Two gamma rays emitted in succession by a nucleus have correlated directions. In a powder, a static electric field gradient acting on the intermediate level, here of spin 5/2, multiplies the leading anisotropy of this correlation by $G_{22}(t)$. The curves are calculated for a model nucleus with quadrupole moment $Q$ and mean life $\tau$. $V_{zz}$ is the largest gradient component, and $\eta=(V_{xx}-V_{yy})/V_{zz}$ measures the departure from axial symmetry.

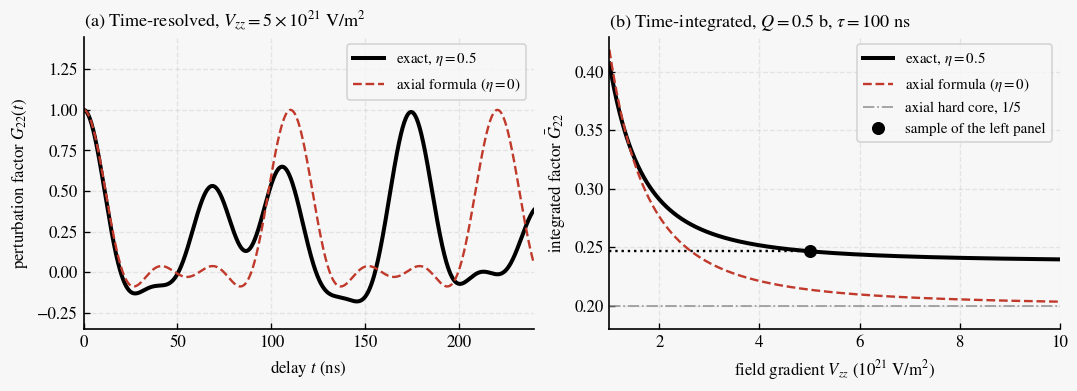

**1. In (a), the red curve is back at 1 after about 110 ns. Why does the black one almost get there near 175 ns?**

The level splits into three energies, giving three frequencies, the highest being the sum of the other two. For $\eta=0.5$ the lower two have the ratio 1.54, close to 3/2. Near 175 ns the three cosines have made almost exactly 2, 3 and 5 turns. Because the ratio is not exactly 3/2, the peak stays just below 1.

**2. Someone takes 175 ns for the axial period. What gradient do they report?**

Frequency is proportional to $V_{zz}$, so they get $5\times110/175\approx3.1$, in units of $10^{21}$ V/m², instead of 5. The two middling peaks between 50 and 125 ns should warn them: the axial curve has only low ripples between its returns.

**3. Would a detector that sums over all delays be safer with the axial formula?**

No. In (b), follow the dotted line left from the dot to the red curve: it meets it near 2.6, about half the true gradient. The curves differ by only 0.03 at the dot, but they are so flat that a small vertical error becomes a large horizontal one.

**4. Does the black curve in (b) eventually reach 1/5?**

Test it. For strong gradients the oscillating terms fade as $1/V_{zz}^2$, so the excess over the limit at 5 is four times that at 10. The readings 0.247 and 0.240 differ by three such units, so the limit is $0.240-0.007/3\approx0.238$.

One fifth of the alignment has the same form as the Hamiltonian and is always conserved. With $\eta=0.5$, other parts of the alignment also acquire a non-oscillating share.